OCCUPATION MATRIX AND PROJECTED FUNCTIONAL FOR A METAL CLUSTER

Conventions

A plane-wave calculation with norm-conserving pseudopotentials carries M orbitals ψ₁ … ψ_M of one spin channel. They are orthonormal with unit overlap operator. Written as a row Ψ = (ψ₁, …, ψ_M), they satisfy Ψ†Ψ = 1.

The occupations form a Hermitian M × M matrix f with eigenvalues between 0 and 1 and tr f = N, where 0 < N < M. The density matrix is

ρ = Ψ f Ψ† = Σ_ij |ψ_i⟩ f_ij ⟨ψ_j|.

The free-energy functional with smearing energy σ > 0 is

A[Ψ, f] = E[ρ] − σ S(f),
S(f) = −tr[ f ln f + (1 − f) ln(1 − f) ].

E contains the kinetic, pseudopotential, Hartree and exchange-correlation energies. The Hamiltonian H is its derivative: δE = Tr(H δρ). Here Tr runs over the full plane-wave space and tr over the M orbital indices. The Hamiltonian matrix between the orbitals is h = Ψ†HΨ, or h_ij = ⟨ψ_i|H|ψ_j⟩.

"Fixed H" means that the potential is held constant, so that E = Tr(Hρ). Each problem states where this premise is used.

PROBLEM 1. Two descriptions of one state

Let U be a unitary M × M matrix. The orbitals are replaced by Ψ′ = ΨU†, that is, ψ′_i = Σ_j ψ_j (U†)_ji. Find the matrix f′ that leaves A unchanged, and find the new h′.

Solution

The density matrix must stay the same:

Ψ′ f′ Ψ′† = Ψ U† f′ U Ψ† = Ψ f Ψ†.

This requires U† f′ U = f, hence

f′ = U f U†.

E depends on ρ alone and is therefore unchanged. S is a trace of a function of f, so it depends on the eigenvalues of f alone. A unitary transformation preserves them. Therefore

A[ΨU†, U f U†] = A[Ψ, f].

Since ρ is unchanged, so is H, and h′ = Ψ′†HΨ′ = U h U†. The matrices f and h transform in the same way.

A diagonal f generally becomes non-diagonal under U. A list of M scalar occupations therefore cannot follow a general rotation of the orbitals, whereas a matrix can.

PROBLEM 2. The soft mode of scalar occupations

Hold H fixed and let the ψ_i be eigenstates of H with energies ε_i. Each orbital keeps its scalar occupation f_i while the orbitals are rotated. States outside the set of M orbitals count with occupation zero. Find the change of A to second order in the rotation angles. Then evaluate it for two levels separated by a small gap Δ, with Fermi occupations f_i = 1/(exp[(ε_i − μ)/σ] + 1).

Solution

Write the rotation as exp(K), where K is real and antisymmetric. For p < q set K_qp = θ_pq and K_pq = −θ_pq. The occupations stay attached to the orbitals, so S does not change, while ρ becomes

exp(K) ρ exp(−K) = ρ + [K, ρ] + ½[K, [K, ρ]] + …

The first-order energy is Tr(H[K, ρ]) = Tr(K[ρ, H]). It vanishes because ρ and H are both diagonal in the eigenstates. The second-order energy is

½ Tr(H[K, [K, ρ]]) = ½ Tr([H, K][K, ρ]).

The matrix elements are [H, K]_pq = (ε_p − ε_q)K_pq and [K, ρ]_qp = (f_p − f_q)K_qp, and K_pq K_qp = −θ_pq². Each pair appears twice in the trace, which cancels the factor ½:

ΔA = Σ_(p<q) c_pq θ_pq²,  c_pq = (f_p − f_q)(ε_q − ε_p).

Here c_pq is the coefficient of θ². The second derivative with respect to the angle is 2c_pq.

For a single pair the rotation can be done without expansion. The orbital with occupation f₁ becomes cos θ ψ₁ + sin θ ψ₂, and its partner becomes −sin θ ψ₁ + cos θ ψ₂. The energy change is then c₁₂ sin²θ, which agrees with the second-order result.

Now let the two levels lie at ε̄ ∓ Δ/2, and let f̄ be the Fermi occupation at ε̄. Since −df/dε = f(1 − f)/σ, the occupation difference is f̄(1 − f̄)Δ/σ to first order in Δ. Hence

c₁₂ = f̄(1 − f̄) Δ²/σ + higher orders in Δ.

One factor Δ comes from the energies and the other from the occupations. Halving a small gap divides the leading coefficient by four.

PROBLEM 3. The best occupation matrix for given orbitals

Hold the orbitals Ψ fixed and minimise A over all allowed f, assuming that A is continuous in f and that E is differentiable. Show that the minimiser commutes with h, and find it. For fixed H, also give the minimum value.

Solution

The allowed matrices form a closed and bounded set, so a minimum exists.

First, it does not lie on the boundary. Suppose f had an eigenvalue 0. Because N > 0, another eigenvalue is positive. Moving a small occupation t from that state to the empty one changes E in proportion to t at leading order. The entropy term of the formerly empty state contributes σ t ln t, whose slope tends to −∞ as t → 0. No entropy term of the other state has slope +∞, so A decreases. An eigenvalue 1 is excluded in the same way: N < M provides a state that can accept occupation.

The minimiser is therefore an interior point. For a trace of a function, δ tr s(f) = tr[s′(f) δf]. With a multiplier μ for the condition tr f = N, stationarity reads

tr{ [ h + σ ln( f (1 − f)⁻¹ ) − μ ] δf } = 0 for every Hermitian δf.

The bracket is Hermitian and must vanish:

h = μ − σ ln( f (1 − f)⁻¹ ).

So h is a function of f, which gives [f, h] = 0. Solving for f yields

f = [ exp((h − μ)/σ) + 1 ]⁻¹.

This is the Fermi function of a matrix. One diagonalises h, applies the scalar Fermi function to its eigenvalues, and transforms back.

If H depends on ρ, then h depends on f, and the equation is a self-consistency condition. If H is fixed, the right-hand side is explicit. The energy is then linear in f and −S is strictly convex, so the minimiser is unique. To obtain its value, use ln[f_i/(1 − f_i)] = (μ − ε_i)/σ and ln(1 − f_i) = −ln(1 + exp[(μ − ε_i)/σ]), where the ε_i are the eigenvalues of h. The sum over levels gives

min A = μN − σ Σ_i ln( 1 + exp[(μ − ε_i)/σ] ).

PROBLEM 4. The projected functional and its gradient

Define G[Ψ] = min over f of A[Ψ, f]. Show that G does not change under Ψ → ΨU†. Find its gradient under the orthonormality condition, assuming that the minimising f is unique and varies differentiably with Ψ.

Solution

Invariance. As f runs through all allowed matrices, so does U f U†. By Problem 1,

G[ΨU†] = min over f of A[ΨU†, U f U†] = min over f of A[Ψ, f] = G[Ψ].

G is thus a function of the space spanned by the orbitals, not of the individual orbitals.

Gradient. When Ψ changes, f changes too. By Problem 3, the part of δA caused by δf is μ tr δf, and this is zero because tr f stays at N. Only the explicit dependence on Ψ remains:

δG = Tr(H δρ) at constant f = 2 Re Σ_i ⟨δψ_i| Σ_j f_ji Hψ_j⟩.

The unconstrained gradient with respect to ψ_i* is therefore Σ_j f_ji Hψ_j, or HΨf for the whole row.

Orthonormality restricts δΨ. Split it into δΨ = ΨK + δΨ⊥, where K is an anti-Hermitian M × M matrix and δΨ⊥ is orthogonal to all M orbitals. The part inside the span contributes

tr(K†hf) + tr(fhK) = tr(K[f, h]) = 0,

by the commutator found in Problem 3. What remains is the constrained gradient

g_i = (1 − P) Σ_j f_ji Hψ_j,  P = Σ_k |ψ_k⟩⟨ψ_k|.

It has no component that rotates the orbitals among themselves.

Under Ψ → ΨU† the gradient row becomes (1 − P)HΨU† U f U† = gU†, so it rotates together with the orbitals. A step Ψ − s g followed by the orthonormalisation Ψ(Ψ†Ψ)^(−1/2) rotates in the same way. Two runs that start from different orbitals of the same span therefore pass through the same sequence of spans.

PROBLEM 5. Where the soft mode has gone

Hold H fixed and let Ψ consist of M eigenstates of H, with f the minimiser of Problem 3.

(a) Find the second-order change of G under the rotations of Problem 2.
(b) Find the second-order cost in A of a small off-diagonal element f_ij = f_ji = δ at fixed orbitals, for ε_i ≠ ε_j.

Solution

(a) Rotations inside the span leave G unchanged, so their coefficient is zero. Now rotate orbitals i into outside eigenstates a with angles θ_ia. Since ⟨ψ_i|H|ψ_a⟩ = 0, the matrix h changes at order θ², and so does the minimising f. A is stationary at its minimum over f, so this adjustment of f affects A at order θ⁴. To second order one may keep f constant and use Problem 2 with f_a = 0:

ΔG = Σ_ia f_i (ε_a − ε_i) θ_ia².

Adding rotations inside the span does not alter this result. G depends on the span alone and is stationary here, so its second-order change is set by the first-order displacement of the span, which the θ_ia determine.

(b) By Problem 1, a rotation of f by an angle θ at fixed orbitals has the same effect as a rotation of the orbitals with their occupations attached. It costs (f_i − f_j)(ε_j − ε_i)θ². It produces an off-diagonal element of magnitude |δ| = |f_i − f_j| |θ| to first order. It also changes the diagonal elements at order θ² with zero total, and A is stationary against such changes. Eliminating θ gives

ΔA = [(ε_j − ε_i)/(f_i − f_j)] δ².

Insert ε = μ − σ ln[f/(1 − f)]. The mean value theorem then provides an occupation ξ between f_i and f_j with

(ε_j − ε_i)/(f_i − f_j) = σ/[ξ(1 − ξ)] ≥ 4σ.

The same displacement of the density matrix is soft when measured by the angle θ and stiff when measured by the matrix element δ. The angle is a poor coordinate because a large rotation of nearly equally occupied orbitals barely changes ρ. The occupation matrix replaces it by a coordinate whose stiffness has the lower bound 4σ, however small the gap.

PROBLEM 6. A Pt₁₃ cluster as a charge-storage node

A Pt₁₃ cluster in a gate oxide is represented by a model with fixed H. All its parameters are assumed, and the results belong to the model. One spin channel has three near-degenerate levels at 0, 5 and 20 meV, which share 2 electrons. One outside state χ lies at 1 eV. The smearing energy is σ = 50 meV. Orbitals are real.

(a) Find μ, the occupations and the coefficients of all rotation modes.
(b) A run starts from the equal mixtures ψ′₁ = (ψ₁ + ψ₃)/√2 and ψ′₃ = (ψ₃ − ψ₁)/√2. Compare scalar occupations with the occupation matrix.
(c) Steepest descent in the rotation angles uses the best constant step. How many steps guarantee that every angle error is reduced by a factor of 1000, for scalar occupations held at the values of (a) and for G?

Solution

(a) The condition f₁ + f₂ + f₃ = N gives μ = 43.2 meV and

f₁ = 0.7036,  f₂ = 0.6823,  f₃ = 0.6141.

With scalar occupations, Problem 2 gives these coefficients for rotations inside the span:

c₁₂ = 0.106 meV
c₂₃ = 1.02 meV
c₁₃ = 1.79 meV

For rotations into χ, both functionals have the coefficients f_i(ε_χ − ε_i):

c₁χ = 704 meV
c₂χ = 679 meV
c₃χ = 602 meV

In G the first three coefficients are zero, and the descent does not move along those angles because the gradient has no component there.

For the pair 1, 2 the stiffness in the matrix element f₁₂ is (ε₂ − ε₁)/(f₁ − f₂) = 235 meV. This lies above the bound 4σ = 200 meV.

(b) If the scalars f₁ and f₃ are attached to the mixtures, the angle is π/4 and sin²θ = ½. The free energy lies c₁₃/2 = 0.895 meV above the minimum, and the orbitals must be rotated back to remove this excess.

With the occupation matrix, the Fermi function of h′ gives

f′₁₁ = f′₃₃ = (f₁ + f₃)/2 = 0.6588,
f′₁₃ = f′₃₁ = −(f₁ − f₃)/2 = −0.0448.

This is U f U† for the mixing in question, so ρ and A already have their minimum values. One diagonalisation of a 3 × 3 matrix replaces the rotation of the orbitals.

(c) Near the minimum the functional is a sum of terms cθ². A descent step of length s multiplies each angle by 1 − 2sc. The largest factor in magnitude is smallest when the two extreme coefficients give equal magnitudes, which happens at s = 1/(c_max + c_min). The angle errors then shrink per step by at least the factor

q = (κ − 1)/(κ + 1),  κ = c_max/c_min.

The required number of steps n is the smallest integer with qⁿ ≤ 1/1000.

Scalar occupations: c_max = c₁χ and c_min = c₁₂, so κ = 6620 and n = 22851.

Projected functional: c_max = c₁χ and c_min = c₃χ, so κ = 1.17 and n = 3.

The difference comes entirely from the rotations among the near-degenerate levels. In the scalar scheme they set c_min, which falls as Δ² when the gap closes. In G they are absent from the outer descent, and the occupation matrix accounts for them through the diagonalisation of h.

How does the number of descent steps change as the gap between the two lowest levels closes? The plot shows n for both schemes against Δ = ε₂ − ε₁, with ε₁ = 0, ε₃ = 20 meV, ε_χ = 1 eV, σ = 50 meV, N = 2 and an error reduction by 1000 held fixed, and with μ determined anew for each gap. For scalar occupations n grows as 1/Δ² when the gap becomes small, whereas for G it stays at 3.

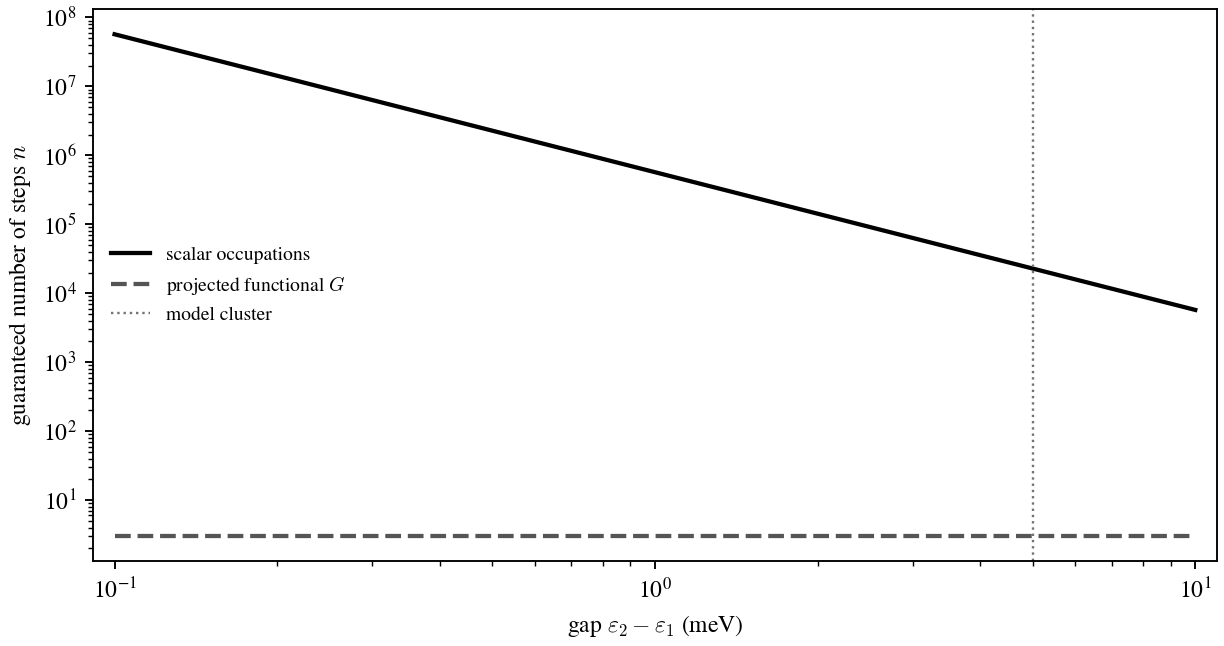

